Dear colleague,

A thickness error proportional to $r^2$, corrected by $N$ ideal annular zones, keeps at best $1/N$ of its original standard deviation, and the zones that reach this value have equal areas. The problems below derive this result and convert it into a boundary radius and a flow split for your two-zone precursor injector for tungsten chemical vapour deposition (CVD) on 200 mm wafers.

I use four premises.

**The profile.** The film is evaluated on a disc of radius $R$, which is the wafer radius less any edge exclusion. Before correction its thickness depends on the distance $r$ from the centre as

$$h(r)=h_0+a\,\frac{r^2}{R^2},\qquad 0\le r\le R. \tag{1}$$

Here $h_0$ is the centre thickness and $a\neq0$ is the rim thickness minus the centre thickness. A bowl has $a>0$ and a dome has $a<0$.

**The average.** Equal areas count equally, so the mean of a radial function $f$ is

$$\langle f\rangle=\frac{1}{\pi R^2}\int_0^R f(r)\,2\pi r\,dr .$$

**The zones.** Edges $0=r_0<r_1<\dots<r_N=R$ divide the disc into $N$ zones, of which the first is a central disc and the others are rings. Zone $j$ adds a constant thickness $c_j$, its level, between $r_{j-1}$ and $r_j$ and adds nothing elsewhere. The levels can be chosen independently and with either sign. This is what I mean by ideal zones with sharp boundaries, and I write $c(r)$ for the staircase they form.

**The aim.** The target is the original mean thickness $\bar h=\langle h\rangle$. The residual is $e=h+c-\bar h$, and the quantity to be minimised is its root-mean-square (rms) value $\sigma=\langle e^2\rangle^{1/2}$.

## Problem 1. The size of the uncorrected bowl

Find a coordinate in which the area average is an unweighted average. Use it to obtain the mean thickness and the standard deviation $\sigma_0$ of the profile (1).

**Solution.** Take $u=r^2/R^2$, the fraction of the disc's area that lies inside the radius $r$. Since $du=2r\,dr/R^2$,

$$\langle f\rangle=\int_0^1 f\,du .$$

In this coordinate the bowl is the straight line $h=h_0+au$. Its mean is $\bar h=h_0+a/2$, and its deviation from the mean is $a(u-\tfrac12)$. The variance is therefore

$$\sigma_0^2=a^2\int_0^1\left(u-\tfrac12\right)^2du=\frac{a^2}{12},\qquad \sigma_0=\frac{|a|}{\sqrt{12}} . \tag{2}$$

The one substitution has made the weight uniform and the profile linear. Your task has thus become that of fitting a staircase of $N$ steps to a straight line on the unit interval.

## Problem 2. The best levels for given edges

Suppose the edges are already fixed. Find the levels $c_j$ that minimise $\sigma$, and the residual that remains. Show that these levels leave the mean thickness unchanged.

**Solution.** Write $u_j=r_j^2/R^2$, and give each zone its area fraction and its midpoint in $u$:

$$w_j=u_j-u_{j-1},\qquad m_j=\tfrac12(u_{j-1}+u_j).$$

The $w_j$ are positive and add up to 1. Inside zone $j$, split the residual into a part that varies and a part that is constant:

$$e=a(u-m_j)+\left[c_j+a\left(m_j-\tfrac12\right)\right].$$

The first part is odd about $m_j$, so the cross term in $e^2$ integrates to zero over the zone. The square of the first part integrates to $a^2w_j^3/12$. Adding the zones gives

$$\sigma^2=\frac{a^2}{12}\sum_{j=1}^N w_j^3+\sum_{j=1}^N w_j\left[c_j+a\left(m_j-\tfrac12\right)\right]^2. \tag{3}$$

The first sum does not contain the levels. The second is a sum of squares with positive weights, and because the levels are independent, every square can be made zero. The best levels and the remaining residual are

$$c_j=a\left(\tfrac12-m_j\right),\qquad \frac{\sigma^2}{\sigma_0^2}=\sum_{j=1}^N w_j^3. \tag{4}$$

Each zone cancels its own mean error. Its area fraction enters as a cube because the variance within the zone is proportional to $w_j^2$ and the zone's weight in the average is $w_j$.

For the mean, note that $w_jm_j=\tfrac12(u_j^2-u_{j-1}^2)$. The sum of these terms telescopes to $\tfrac12$, so

$$\langle c\rangle=\sum_j w_jc_j=a\left(\tfrac12-\tfrac12\right)=0 .$$

The mean thickness is preserved, and $\sigma$ in (4) is also the standard deviation of the corrected film. A common shift of all levels moves the mean without changing the standard deviation. You would therefore gain nothing in standard deviation by letting the mean thickness float.

## Problem 3. The best edges

Minimise the residual (4) over all positions of the edges. Prove that the minimum is global and that one set of edges alone attains it.

**Solution.** We must minimise $\sum_j w_j^3$ subject to $\sum_j w_j=1$ and $w_j>0$. Multiplying out the right-hand side verifies the identity

$$w^3=\frac1{N^3}+\frac{3}{N^2}\left(w-\frac1N\right)+\left(w-\frac1N\right)^2\left(w+\frac2N\right).$$

Apply it to each $w_j$ and add. The first terms give $1/N^2$. The second terms cancel, because the area fractions add up to 1. What remains is

$$\sum_{j=1}^N w_j^3=\frac1{N^2}+\sum_{j=1}^N\left(w_j-\frac1N\right)^2\left(w_j+\frac2N\right). \tag{5}$$

Every factor $w_j+2/N$ is positive. The last sum is thus zero when all $w_j$ equal $1/N$ and positive for any other choice. The global minimum belongs to zones of equal area, with $u_j=j/N$ and $m_j=(2j-1)/(2N)$. Inserting these in (4) gives the central result:

$$\boxed{\;r_j=R\sqrt{\frac jN},\qquad c_j=a\,\frac{N+1-2j}{2N},\qquad \sigma_{\min}=\frac{\sigma_0}{N}=\frac{|a|}{N\sqrt{12}}\;} \tag{6}$$

The edges do not depend on $a$. One set of edges therefore serves a shallow bowl, a deep bowl and a dome alike, with the levels scaled in proportion to $a$. The radial width of zone $j$ is

$$r_j-r_{j-1}=\frac{R}{\sqrt N\,\left(\sqrt j+\sqrt{j-1}\right)},$$

so the optimal rings become narrower towards the rim.

## Problem 4. The shape of the residual and the number of zones

Describe the film that the correction (6) leaves. Decide whether another design could give a smaller peak-to-valley variation, and find how many zones are needed to meet a limit $\sigma\le\sigma_*$.

**Solution.** With the best levels, the residual in zone $j$ is $e=a(u-m_j)$. For equal areas it runs from $-a/(2N)$ at the inner edge of each zone to $+a/(2N)$ at the outer edge, and then jumps back. As a function of $u$ it is a sawtooth with $N$ identical teeth. Its peak-to-valley variation is $|a|/N$, whereas that of the uncorrected film is $|a|$.

Now take any edges and any levels. A constant added to zone $j$ does not change the thickness difference $|a|w_j$ across that zone. The peak-to-valley variation over the disc is therefore at least $|a|\max_j w_j$. Since $N$ fractions that add up to 1 cannot all be smaller than $1/N$, it is at least $|a|/N$. The design (6) thus minimises the peak-to-valley variation as well as the rms residual.

By (6), the limit $\sigma_*$ can be met with $N$ ideal zones when

$$N\ge\frac{\sigma_0}{\sigma_*}, \tag{7}$$

and it cannot be met with fewer.

## Problem 5. The cost of equal radial widths

Suppose you place the edges at equal radial intervals, $r_j=Rj/N$, and then choose the best levels. By what factor does the residual exceed the minimum?

**Solution.** The area fractions are now

$$w_j=\frac{j^2-(j-1)^2}{N^2}=\frac{2j-1}{N^2}.$$

The sum of the first $N$ odd cubes is the sum of all cubes up to $(2N)^3$ less the even ones:

$$\sum_{j=1}^N(2j-1)^3=N^2(2N+1)^2-2N^2(N+1)^2=N^2(2N^2-1).$$

Equation (4) then gives

$$\frac{\sigma}{\sigma_0}=\frac{\sqrt{2N^2-1}}{N^2},\qquad \frac{\sigma}{\sigma_{\min}}=\sqrt{2-\frac1{N^2}} . \tag{8}$$

The penalty grows with $N$ and tends to $\sqrt2$. For two zones, a boundary at half the radius leaves three quarters of the area in the outer zone. The residual is then $\sqrt7/4$ of the original, or 0.661, in place of $1/2$.

## Problem 6. Tolerances for two zones

Let the inner of two zones have the area fraction $w$, and let the step between the levels be $D=c_1-c_2$. Keep the mean thickness at $\bar h$. Find $\sigma$ for arbitrary $w$ and $D$, and the error allowed in each under a limit $\sigma_*$ that lies between $\sigma_0/2$ and $\sigma_0$.

**Solution.** The condition on the mean, $wc_1+(1-w)c_2=0$, gives

$$c_1=(1-w)D,\qquad c_2=-wD .$$

The midpoints are $m_1=w/2$ and $m_2=(1+w)/2$. The two square brackets in (3) become $(1-w)(D-a/2)$ and $-w(D-a/2)$, and their weighted squares add up to $w(1-w)(D-a/2)^2$. With $w^3+(1-w)^3=\tfrac14+3(w-\tfrac12)^2$ we obtain

$$\sigma^2=\sigma_0^2\left[\frac14+3\left(w-\frac12\right)^2\right]+w(1-w)\left(D-\frac a2\right)^2. \tag{9}$$

The best step is $D=a/2$ wherever the boundary lies, because the two midpoints are $\tfrac12$ apart for every $w$. At the optimum, $w=\tfrac12$, the levels are $c_1=a/4$ and $c_2=-a/4$. Errors in the boundary and in the step both enter at second order.

If the step is correct, $\sigma\le\sigma_*$ requires

$$\left|w-\frac12\right|\le\sqrt{\frac13\left(\frac{\sigma_*^2}{\sigma_0^2}-\frac14\right)} . \tag{10}$$

If the boundary is correct, it requires

$$\left|D-\frac a2\right|\le2\sqrt{\sigma_*^2-\frac{\sigma_0^2}{4}} . \tag{11}$$

Each of these windows uses up the whole margin. When both settings are off, you must insert them together in (9).

## Problem 7. The role of the sharp boundary

Keep two zones of equal area, but let the correction pass from one level to the other linearly in $u$, over a band that covers the area fraction $t$, with $0<t\le1$. Is $\sigma_0/2$ still the smallest residual?

**Solution.** Put $x=u-\tfrac12$ and write the correction as $c=-A\,g(x)$, with amplitude $A$ and

$$g(x)=\begin{cases}2x/t, & |x|\le t/2,\\ \operatorname{sgn}x, & |x|>t/2.\end{cases}$$

The function $g$ is odd, so the mean thickness is preserved. The residual is $e=ax-Ag$, and

$$\sigma^2=\sigma_0^2-2aA\langle xg\rangle+A^2\langle g^2\rangle .$$

The two averages are

$$\langle xg\rangle=2\int_0^{t/2}\frac{2x^2}{t}\,dx+2\int_{t/2}^{1/2}x\,dx=\frac{3-t^2}{12},$$

$$\langle g^2\rangle=2\int_0^{t/2}\frac{4x^2}{t^2}\,dx+(1-t)=\frac{3-2t}{3}.$$

The quadratic in $A$ has its minimum at $A=a\langle xg\rangle/\langle g^2\rangle$, where $\sigma^2=\sigma_0^2-a^2\langle xg\rangle^2/\langle g^2\rangle$. Hence

$$A=\frac{a\,(3-t^2)}{4(3-2t)},\qquad \frac{\sigma^2}{\sigma_0^2}=\frac{(1-t)^3(3+t)}{4(3-2t)} . \tag{12}$$

As $t\to0$ we recover $A=a/4$ and $\sigma=\sigma_0/2$. For a band of finite width,

$$\frac14-\frac{\sigma^2}{\sigma_0^2}=\frac{t\,[\,6(1-t)+t^3\,]}{4(3-2t)}>0,$$

so this soft boundary does better than the sharp one. At $t=1$ the correction is itself linear in $u$ and removes the bowl completely. The factor $1/N$ is therefore the optimum among piecewise-constant corrections, and it is no lower bound for zones whose effects overlap.

## Problem 8. From levels to precursor flows

Consider a model injector whose face has the wafer's radius $R_w\ge R$. Its inner zone ends at $r_1=R/\sqrt2$, and its outer zone extends to $R_w$. A uniform precursor flow per unit face area, $q_0$, produces the profile (1). Assume that, at fixed deposition time, changing this flow to $q(r)$ changes the thickness locally and linearly:

$$c(r)=s\,\bar h\,\frac{q(r)-q_0}{q_0}, \tag{13}$$

where the dimensionless sensitivity $s>0$ is the same at every radius. Find the optimal flows, the total flow and the share of the inner zone.

**Solution.** Under (13), a uniform feed within each zone gives an ideal zone in the sense of my premises. The optimal levels are equal and opposite, so set $q_1=q_0(1+\delta)$ inside and $q_2=q_0(1-\delta)$ outside. The step is then $D=2s\bar h\delta$. This relation also lets you determine $s$ from the thickness jump at $r_1$ in one run with known $\delta$. The optimum $D=a/2$ requires

$$\delta=\frac{a}{4s\bar h}. \tag{14}$$

Both flows are positive provided $|a|<4s\bar h$. For a bowl, $\delta$ is positive, and the inner zone receives more precursor per unit area than the outer one.

The inner zone occupies the fraction $\varphi=R^2/(2R_w^2)$ of the injector face. With $Q_0=\pi R_w^2q_0$ for the original total flow, the inner zone carries $Q_0\varphi(1+\delta)$ and the outer zone carries $Q_0(1-\varphi)(1-\delta)$. The new total $Q$ and the inner share $f_1$ are

$$\frac{Q}{Q_0}=1-(1-2\varphi)\,\delta,\qquad f_1=\frac{\varphi\,(1+\delta)}{1-(1-2\varphi)\,\delta}. \tag{15}$$

Without edge exclusion, $\varphi=\tfrac12$, the total flow is unchanged and $f_1=(1+\delta)/2$. With edge exclusion, the outer zone also feeds the excluded ring, so $\varphi<\tfrac12$ and correcting a bowl lowers the total flow. The derivative

$$\frac{df_1}{d\delta}=\frac{2\varphi(1-\varphi)}{[1-(1-2\varphi)\delta]^2}$$

is positive, so the two ends of the window (11) map onto the two ends of a window for $f_1$.

## Problem 9. Your two-zone tungsten injector

The wafer has a diameter of 200 mm and an edge exclusion of 3 mm. For this exercise, let the tungsten film grown with uniform feed follow (1), with readings of 288 nm at the centre and 312 nm at $r=R$. Treat the reactor as the model of Problem 8, with an assumed sensitivity $s$ of 0.5. The results belong to this model reactor.

(a) Find the best boundary, the levels and the residual.

(b) Find the flow settings.

(c) Find the tolerances for an rms limit of 1.25% of the mean thickness.

(d) Decide whether a limit of 1% can be met, first with sharp boundaries and then with the soft boundary of Problem 7 for an assumed area fraction $t$ of 0.2.

**Solution.** (a) The evaluated radius $R$ is 97 mm. The bowl depth $a$ is 24 nm and the mean thickness is 300 nm. By (2), the uncorrected standard deviation is 6.93 nm, or 2.31% of the mean.

Equation (6) with $N=2$ puts the boundary at $R/\sqrt2$, which is 68.6 mm. The inner zone must add 6 nm and the outer zone must take off the same amount. The rms residual is 3.46 nm, or 1.15%, and the peak-to-valley variation falls from 24 nm to 12 nm. Within each zone the corrected thickness rises from 294 nm to 306 nm. None of these values depends on $s$.

(b) By (14), the flow per unit area must be raised by 4% in the inner zone and lowered by the same percentage in the outer zone. With uniform feed, the inner zone carries the share $\varphi$, which is 47.0%. By (15), its share must rise to 49.0%, while the total flow becomes 99.76% of its original value.

(c) The limit corresponds to a $\sigma_*$ of 3.75 nm, which lies between $\sigma_0/2$ and $\sigma_0$, so Problem 6 applies. With the correct step, (10) allows $w$ to differ from $\tfrac12$ by 0.120. The boundary radius $R\sqrt w$ may then lie between 59.8 mm and 76.4 mm. A boundary at half the evaluated radius, 48.5 mm, is outside this window: by (8) it leaves 1.53%, even with the best levels.

With the correct boundary, (11) allows the step to differ by 2.87 nm from its best value of 12 nm. In the model, $\delta$ may then lie between 3.04% and 4.96%. The inner share may lie between 48.6% and 49.5%, with the total flow set according to (15).

(d) For the tighter limit, $\sigma_0/\sigma_*$ is 2.31. By (7), no choice of boundary and flows lets two sharp zones meet it, whereas three suffice. The optimal designs from (6) are:

| Zones | Interior edges (mm) | rms residual (nm) | rms residual (% of mean) | Peak-to-valley (nm) |
|---|---|---|---|---|
| 1 | none | 6.93 | 2.31 | 24 |
| 2 | 68.6 | 3.46 | 1.15 | 12 |
| 3 | 56.0, 79.2 | 2.31 | 0.770 | 8 |

The assumed soft boundary extends between the radii $R\sqrt{(1\mp t)/2}$, that is, from 61.3 mm to 75.1 mm. Equation (12) gives a best amplitude of 6.83 nm and a residual of 2.75 nm, or 0.917%. This meets the tighter limit with two zones, so the need for a third zone rests on the premise of sharp boundaries.

Compared with the uncorrected bowl of depth 24 nm, the optimal sharp zones leave teeth only 12 nm high for $N=2$ and 8 nm high for $N=3$, as the plot of thickness against radius shows. All the profiles have the same mean of 300 nm, and the teeth narrow towards the rim because the zones have equal areas. The soft boundary, with $t$ fixed at 0.2, replaces the jump at $R/\sqrt2$ by a gradual fall and keeps the film within a smaller range than two sharp zones do.

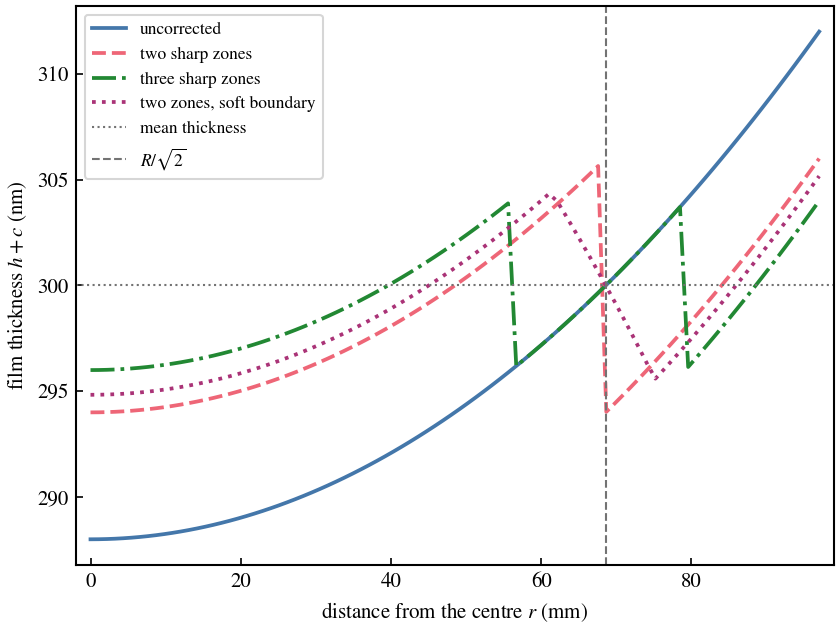

For the model injector with two sharp zones, you should place the boundary at 68.6 mm and send 49.0% of the precursor through the inner zone. The rms nonuniformity of the film is then halved, from 2.31% to 1.15%.

With best regards